Excited silane in a gas at 900 K can lose its Si-H stretch quantum in a collision. The relative motion takes up either the whole quantum (b, c) or, if bending vibrations take most of it, only a remainder of roughly 300 cm⁻¹ (a).

In a model of head-on collisions, two factors are multiplied: the thermal weight of each approach energy, and $S$, the strength of the force pulse at the required frequency, squared and compared with a sudden blow. The figure shows the negative logarithms, so low orange means a large contribution.

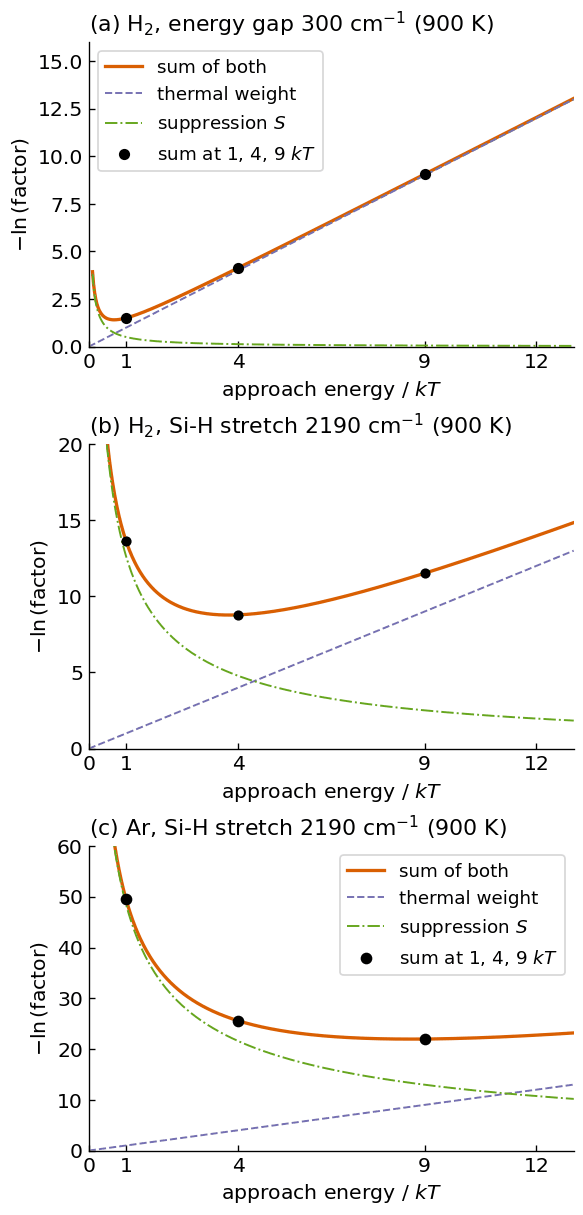

You may keep only one narrow band of approach energies, the same for all three cases. In each panel, your loss is the factor by which the product at your band falls below its best value in that panel. **Which band keeps the worst of the three losses smallest?**

**A.** 1 $kT$  
**B.** 4 $kT$  
**C.** 9 $kT$  
**D.** 12 $kT$

**Answer: B.**

Each black dot is the lowest of the three in one panel, so A, B and C each have a case they suit best. What decides is the height of a band above the orange minimum where it does badly: a height $\Delta$ means a loss of $e^{\Delta}$. Mind the different vertical scales.

For 4 $kT$ the worst case is argon, where its dot lies about 3.5 above the minimum. The loss is $e^{3.5}\approx 33$.

**Why not A?** It is nearly ideal in (a), but in (c) its dot sits on the steep left wall, more than 25 above the minimum. That is a loss of over $10^{10}$. Slow argon is plentiful, but its force pulse is too smooth to drive the stretch.

**Why not C?** It is the best choice for argon: from 4 to 9 $kT$ the thermal line costs 5, while the green curve there pays back more than 8. In (a) the green curve has almost nothing left to pay back. The dot ends about 7.5 above the minimum, a loss of nearly 2000.

**Why not D?** It is safely clear of every left wall, and in (c) it costs little. But in (a) it lies more than 10 above the minimum, a loss of over 20 000.

The two sides of the minimum carry unequal risks. Going faster can never cost more than one unit per $kT$, because the thermal line has slope 1 and the green curve only falls. Going slower has no such limit, so a compromise band should avoid the left walls first.

These losses compare energies within the model, which ignores how the light hydrogen atom recoils during the impact; they are not ratios of measured relaxation rates.